# Which $k$ belongs in the mobility of electrons moving across charged dislocations?

> I have degenerate n-GaN with 5 × 10¹⁸ $\mathrm{cm^{-3}}$ electrons and 10¹⁰ $\mathrm{cm^{-2}}$ parallel charged dislocations. The scattering rate contains a factor $(1+4k^2\lambda^2)^{-3/2}$, where $k$ is the wavevector perpendicular to the lines. Where does it come from, and may I insert the Fermi wavevector to get the mobility transverse to the lines?

**Answer.** Inserting $k_F$ overestimates the mobility. Electrons on the Fermi sphere have every perpendicular wavevector from 0 to $k_F$, so the relaxation time has to be averaged. The five problems below build the rate, the average and the number.

**Conventions and premises.** SI units; $e>0$; $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity transverse to the lines. The lines run along $z$, have areal density $N$ and random, independent positions, and carry a uniform negative charge of magnitude $\rho$ per length. The band is parabolic and isotropic with mass $m$ and spin degeneracy 2. Screening is linear, scattering is treated in the Born approximation, and the lines are the sole scatterers.

## Problem 1: the screened line

Find the electron's potential energy $V(r)$ near one line and its two-dimensional Fourier transform.

**Solution.** With screening length $\lambda$, the linearised Poisson equation for the potential energy is

$$\nabla^2V-\frac{V}{\lambda^2}=-\frac{e\rho}{\varepsilon}\,\delta^2(\mathbf r).$$

Define $\tilde V(q)=\int d^2r\,V(r)\,e^{-i\mathbf q\cdot\mathbf r}$. The equation becomes algebraic:

$$\tilde V(q)=\frac{e\rho}{\varepsilon}\,\frac{\lambda^2}{1+q^2\lambda^2},\qquad V(r)=\frac{e\rho}{2\pi\varepsilon}K_0(r/\lambda).$$

## Problem 2: the relaxation rate

Derive the momentum relaxation rate of an electron with perpendicular wavevector $k$.

**Solution.** A uniform line conserves $k_z$. Scattering is elastic, so the magnitude $k$ is conserved too, and the wavevector turns by an angle $\theta$ in the plane. The transferred wavevector obeys

$$q^2=2k^2(1-\cos\theta).$$

For random positions the interference terms between lines average to zero at $q\neq0$. Fermi's golden rule, weighted with the loss of forward momentum, gives

$$\frac1\tau=N\,\frac{2\pi}{\hbar}\int\frac{d^2k'}{(2\pi)^2}\,|\tilde V(q)|^2(1-\cos\theta)\,\delta(E-E').$$

The radial integral over the delta function equals $m/\hbar^2$. Hence

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\left(\frac{e\rho\lambda^2}{\varepsilon}\right)^2\int_0^{2\pi}\frac{(1-\cos\theta)\,d\theta}{[1+a(1-\cos\theta)]^2},\qquad a=2k^2\lambda^2.$$

To do the angular integral, start from

$$\int_0^{2\pi}\frac{d\theta}{1+a(1-\cos\theta)}=\frac{2\pi}{\sqrt{1+2a}}$$

and apply $-d/da$ to both sides. The integral needed is $2\pi(1+2a)^{-3/2}$, so

$$\boxed{\frac1{\tau(k)}=\frac{Nme^2\rho^2\lambda^4}{\hbar^3\varepsilon^2}\,(1+4k^2\lambda^2)^{-3/2}}$$

## Problem 3: from the rate to the transverse mobility

Find the mobility for a field $F$ along $x$, perpendicular to the lines, in the limit $T\to0$.

**Solution.** Try the following change of the distribution in the linearised Boltzmann equation:

$$\delta f=eF\,\tau(k)\,v_x\,\frac{\partial f_0}{\partial E}.$$

Collisions change neither $E$ nor $k$, so the factors $\tau(k)$ and $\partial f_0/\partial E$ are the same before and after. The scattering probability is even in $\theta$, so $v_x$ turns on average into $v_x\cos\theta$. The collision term is therefore $-\delta f/\tau(k)$, which balances the field term, and the trial form is a solution.

The conductivity is

$$\sigma_\perp=e^2\int\frac{d^3k}{4\pi^3}\,v_x^2\,\tau(k)\left(-\frac{\partial f_0}{\partial E}\right).$$

At $T\to0$ the integral is confined to the Fermi sphere. At polar angle $\vartheta$ from the lines, $k=k_F\sin\vartheta$ and $v_x^2\propto\sin^2\vartheta\cos^2\varphi$. A constant $\tau$ must return $\sigma=ne^2\tau/m$, which fixes the normalisation:

$$\mu_\perp=\frac{\sigma_\perp}{ne}=\frac em\cdot\frac34\int_0^\pi\sin^3\vartheta\;\tau(k_F\sin\vartheta)\,d\vartheta.$$

With $u=\cos\vartheta$ and $x=4k_F^2\lambda^2$,

$$\boxed{\mu_\perp=\frac{\hbar^3\varepsilon^2}{Nm^2e\rho^2\lambda^4}\,G(x)},\qquad G(x)=\frac32\int_0^1(1-u^2)\,[1+x(1-u^2)]^{3/2}du.$$

Since $1-u^2\le1$, $G(x)<(1+x)^{3/2}$ for $x>0$. Inserting $k_F$ for every electron thus gives too high a mobility.

Inserting $k_F$ for every electron replaces $G(x)$ by $(1+x)^{3/2}$, and the figure shows both against $x$, as the mobility divided by the prefactor of the boxed formula. The two curves start together at $x=0$ and move apart as $x$ grows, with the Fermi-sphere average always the lower one.

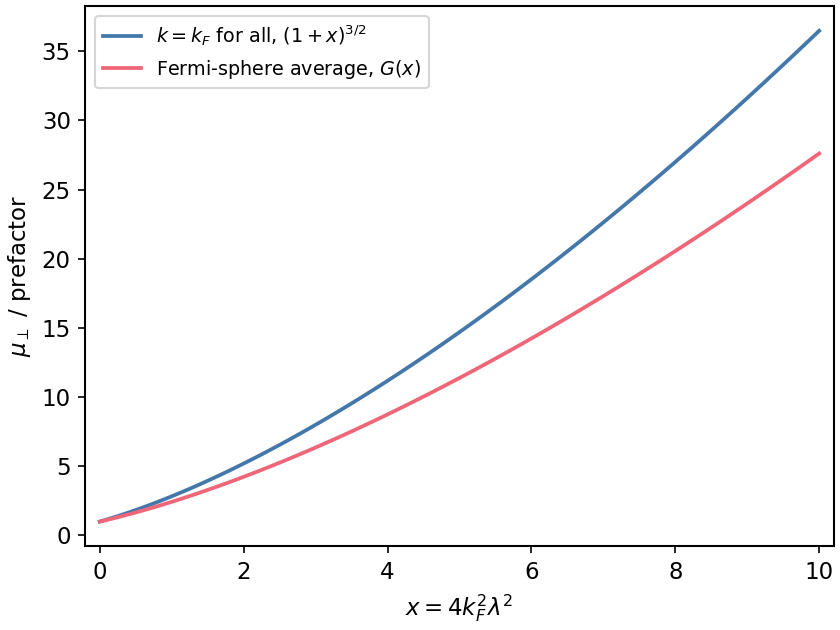

## Problem 4: closed forms

Evaluate $G(x)$, and eliminate $\lambda$ for a degenerate gas.

**Solution.** Let $\beta=1+x$, $w=\beta-xu^2$ and $I_p=\int_0^1w^{p/2}du$. Because $1-u^2=(w-1)/x$,

$$G=\frac{3}{2x}(I_5-I_3).$$

Integration by parts, with $w=1$ at $u=1$, gives

$$I_p=\frac{1+p\beta\,I_{p-2}}{p+1},\qquad I_{-1}=\frac{\arctan\sqrt x}{\sqrt x}.$$

Applying the recurrence three times, from $I_{-1}$ up to $I_5$, yields

$$G(x)=\frac{1}{32x}\left[3\beta^2\left(5+(5\beta-6)\frac{\arctan\sqrt x}{\sqrt x}\right)-8\beta-4\right].$$

For the screening length, use the Thomas–Fermi relation $\lambda^{-2}=e^2g(E_F)/\varepsilon$. The density of states, including spin, is $g(E_F)=mk_F/(\pi^2\hbar^2)$, with $k_F=(3\pi^2n)^{1/3}$. Therefore

$$\lambda^2=\frac{\pi^2\hbar^2\varepsilon}{me^2k_F},\qquad x=\frac{4\pi^2\hbar^2\varepsilon k_F}{me^2}.$$

Inserting $\lambda^4$ in the mobility cancels the explicit mass and permittivity:

$$\boxed{\mu_\perp=\frac{e^3k_F^2}{\pi^4\hbar N\rho^2}\,G(x)}$$

Both quantities still act through $x$.

## Problem 5: the n-GaN setting

Apply the result to your densities, and check whether the line charge is weak enough for the Born approximation.

**Solution.** I use a model of n-GaN with assumed mass $m=$ 0.2 $m_e$, assumed transverse dielectric constant $\varepsilon_r=$ 10, and an assumed weak line charge of 0.01 elementary charges per nm.

*First the check.* The first-order phase shift for angular momentum $l$ about a line is

$$\delta_l=-\frac{\pi m}{\hbar^2}\int_0^\infty V(r)\,J_l^2(kr)\,r\,dr.$$

All $\delta_l$ have the same sign, and $\sum_lJ_l^2=1$ over all integers $l$. Their magnitudes therefore add up to

$$B=\frac{m\tilde V(0)}{2\hbar^2}=\frac{\pi^2\rho}{2ek_F}.$$

For $l=0$, write $J_0^2(kr)$ as the average of $J_0(qr)$ over $\theta$, with $q$ from Problem 2. The radial integral then becomes an angular average of $\tilde V(q)$, and

$$|\delta_0|=\frac{B}{\sqrt{1+4k^2\lambda^2}}.$$

Small first-order phase shifts are a necessary condition for the Born approximation. Here $B=$ 0.0933, so each of them is below one tenth.

*Now the numbers.*

| Quantity | Value |
|---|---|
| $k_F$ | 0.529 $\mathrm{nm^{-1}}$ |
| $E_F$ | 53.3 meV |
| $\lambda$ | 1.98 nm |
| $x=4k_F^2\lambda^2$ | 4.40 |
| $G(x)$ | 9.77 |
| $\mu_\perp$ | 4.26 × 10⁷ $\mathrm{cm^2/(V\,s)}$ |

At $r=\lambda$ the potential energy is 0.0227 of $E_F$, consistent there with linear screening. Replacing the average by $k=k_F$ would multiply the mobility by 1.28.

This mobility belongs to the model with a uniform line charge. One elementary charge corresponds to 100 nm of line, which is longer than $\lambda$. A row of point charges at that spacing would not meet the premise of uniformity.

*Can you scale the number to a strongly charged line?* The formula gives $\mu_\perp\propto\rho^{-2}$, but the check must be repeated. For an assumed charge of 2 elementary charges per nm, the first-order $|\delta_0|$ at $k=k_F$ is 8.03 rad. It exceeds 1, so the Born premise fails and the boxed mobility cannot be used for that line.

For the weakly charged model, then, the transverse mobility is **4.26 × 10⁷ $\mathrm{cm^2/(V\,s)}$**, with the relaxation time averaged over the Fermi sphere with weight $v_x^2$.